Appendix. Limits and scaling of the monotone level-set time step

Scheme

Let z point along the ion beam and let φ(x, z, t) increase into the solid, whose surface is φ = 0. Write p = ∇φ = |p|(sin θ, cos θ). A prescribed normal etch rate R(θ), continuous and piecewise smooth, gives ∂φ/∂t + H = 0 with H = |p|R(θ). With R′ = dR/dθ, the characteristic velocity v = ∂H/∂p has components

vx = R sin θ + R′ cos θ,  vz = R cos θ − R′ sin θ.

The explicit first-order Lax–Friedrichs step is

φ(new) = φ − Δt H(p̄) + Δt[Ax δx²φ/(2Δx) + Az δz²φ/(2Δz)],

where p̄ is the central-difference gradient, δ² denotes undivided second differences, and the constants Ax, Az set the dissipation. Define C = Δt(Ax/Δx + Az/Δz). Differentiating with respect to the old values gives the weights Δt(Ax ∓ vx)/(2Δx) at x ± Δx, Δt(Az ∓ vz)/(2Δz) at z ± Δz, and 1 − C at the centre. The step is therefore monotone (nondecreasing in every old value) if

Ax ≥ |vx| and Az ≥ |vz| for all θ, and Δt ≤ Δtₘ = 1/(Ax/Δx + Az/Δz).

Model and dimensionless groups

Assume R = R₀ cos θ (1 + b sin²θ) with b > 0 for |θ| ≤ π/2, and R = 0 otherwise, without shadowing or redeposition. On beam-facing surfaces,

vx = 2bR₀ sin θ cos³θ,  vz = R₀(1 − b sin²θ cos 2θ).

The smallest bounds are Ax = κbR₀, with κ = 3√3/8, reached at θ = π/6, and Az = R₀(1 + b), approached as θ → π/2. Since max R < R₀(1 + b), choosing Az = max R leaves a negative weight at any Δt.

The time scale Δz/R₀ leaves two groups, b and r = Δz/Δx:

τ = R₀Δtₘ/Δz = 1/(1 + b + κbr).

Limits

Angular dependence. The crossover is b₁ = 1/(1 + κr), with τ = 1/(1 + b/b₁).

For b ≪ b₁, τ ≈ 1 − b/b₁: a flat front advances nearly one cell per step.
For b ≫ b₁, τ ≈ (b₁/b)(1 − b₁/b).

How strong can the angular dependence become before it shortens the time step? The plot shows τ against b for the cell shapes r = 1/10, 1 and 10, with the leading limits 1 and b₁/b for the square grid. Each curve starts near 1, passes through 1/2 at its crossover, b₁ = 0.94, 0.61 and 0.13 respectively, and then approaches a 1/b decline, so cells that are narrower in x lose time step at a weaker angular dependence.

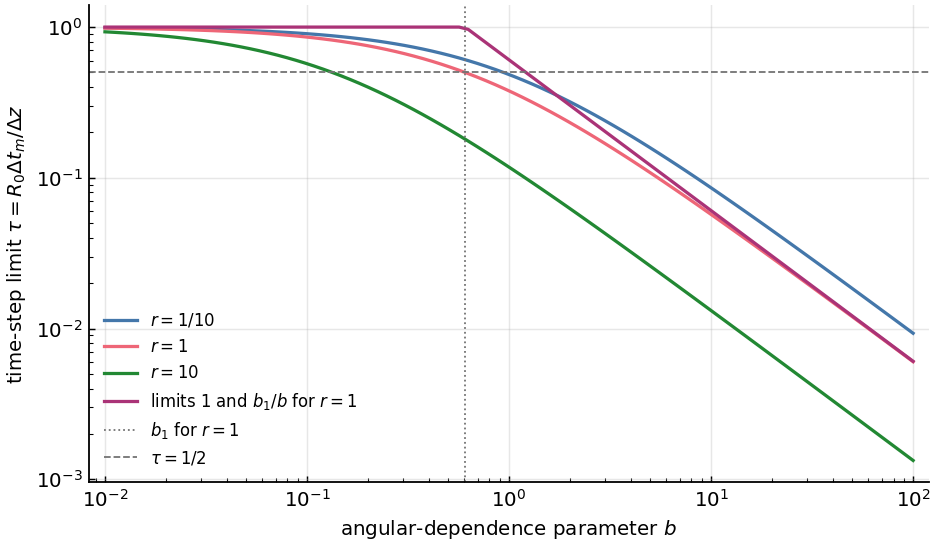

Cell shape. The two directions contribute equally at r₁ = Az/Ax = (1 + b)/(κb).

For r ≪ r₁, τ ≈ (1 − r/r₁)/(1 + b), so Δz limits the step.
For r ≫ r₁, τ ≈ (1 − r₁/r)/(κbr), so Δtₘ → Δx/(κbR₀).

Time step. A checkerboard perturbation leaves p̄ unchanged and is multiplied by 1 − 2C per step. It decays slowly for C ≪ 1, alternates in sign for C > 1/2 and grows for C > 1.

Resolution. Let φ be the signed distance to a circular trench floor of radius ρ ≥ Δz. At a node on its lowest point, one step gives the rate

[φ − φ(new)]/Δt = R₀ − Ax[√(ρ² + Δx²) − ρ]/Δx.

For ρ ≫ Δx the deficit is AxΔx/(2ρ) to leading order. Reducing Δt does not change it.

Model magnetic stack

Take Δx = Δz = 0.5 nm. Assume a magnetic layer 30 nm thick with R₀ = 0.5 nm/s and b = 1, and a mask with R₀ = 0.2 nm/s and b = 3. Each node uses its own material's rate, so the weights keep their form and the bounds must cover both materials.

The mask sets Ax = 0.390 nm/s and the magnetic layer sets Az = 1 nm/s. Hence Δtₘ = 0.360 s. The square grid lies below the crossover Az/Ax = 2.57, so the vertical term dominates. The 60 s needed to clear the flat layer take 167 steps.

For an assumed floor radius of 10 nm in the magnetic layer, the leading rate deficit is 1.9% of R₀. Halving both spacings halves this deficit and Δtₘ, and multiplies the node updates for a fixed domain and duration by eight.